# Which term makes the correction?

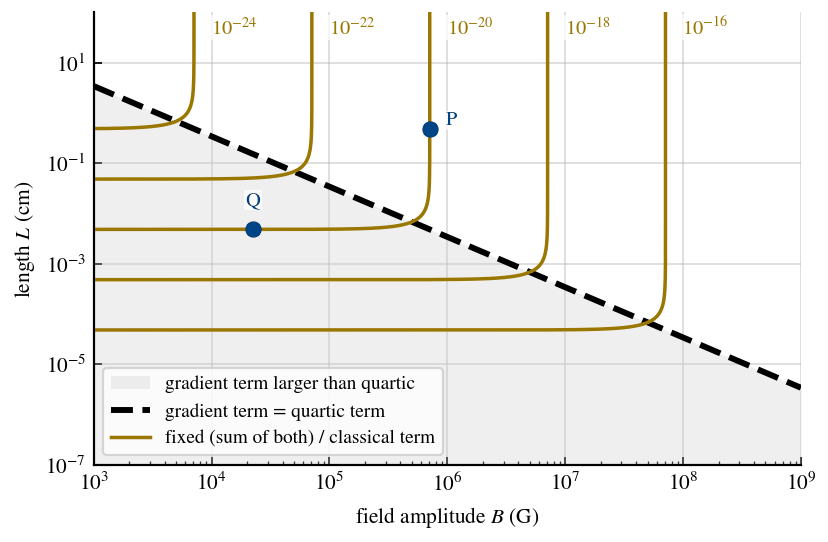

Currents maintain a static magnetic field of amplitude $B$, varying over a length $L$. Quantum theory adds small corrections to its classical energy, which is proportional to $B^2$. In weak fields, the two leading ones are a quartic term, proportional to $B^4$, and a gradient term, proportional to $(B/L)^2$. Along each olive curve, their sum is a fixed fraction of the classical term. The curves come from one-loop formulas, which leave out photon exchange between the virtual electrons.

**1. A program reports only that fraction: $10^{-20}$. Does this reveal which term is responsible?**

No. P and Q lie on the same olive curve, so both give this result. Yet they are on opposite sides of the dashed line: the gradient term dominates at Q, in the grey region, and the quartic term dominates at P.

**2. What second run would tell the two explanations apart?**

Keep $L$ fixed and make $B$ ten times larger. On the figure, this is a step of one decade to the right.

From P, the step ends on another olive curve. Compare its label with the old one: the growth is what $B^4/B^2=B^2$ demands. From Q, the step runs almost along the curve, so the fraction barely changes. The gradient term and the classical energy both grow as $B^2$, and their ratio doesn't depend on $B$.

**3. Suppose the second run makes $B$ about 30 times larger instead. Does the fraction still barely change from Q, and does the test still work?**

The fraction doubles, but the test still works. Go right from Q at constant height until you meet the dashed line. You are now directly below P, at about 30 times Q's field. The quartic term depends only on $B$, so its fraction here is the same as at P, about $10^{-20}$. The gradient fraction depends only on $L$, so it is the same as at Q, also about $10^{-20}$. The total has doubled.

From P, the same step would raise the fraction roughly a thousandfold, so the two starting points are still easy to tell apart. A rise alone, then, doesn't show that the quartic term dominated at the start. The size of the rise does.

**4. Another run also gives $10^{-20}$, but its $B$ and $L$ have been lost. Doubling $B$ at fixed $L$ multiplies the fraction by 2.5. Can you recover both inputs?**

Let $f$ be the quartic term's original share of the sum. Doubling $B$ multiplies that share by 4 and leaves the rest unchanged:

$$4f+(1-f)=2.5,\qquad f=\tfrac12 .$$

The terms were equal, so the run lay on the dashed line. It also lay on the olive curve through P and Q. Find where these two lines cross and read $B$ and $L$ from the axes. The first result selected a curve; the response to doubling $B$ selected the point on it.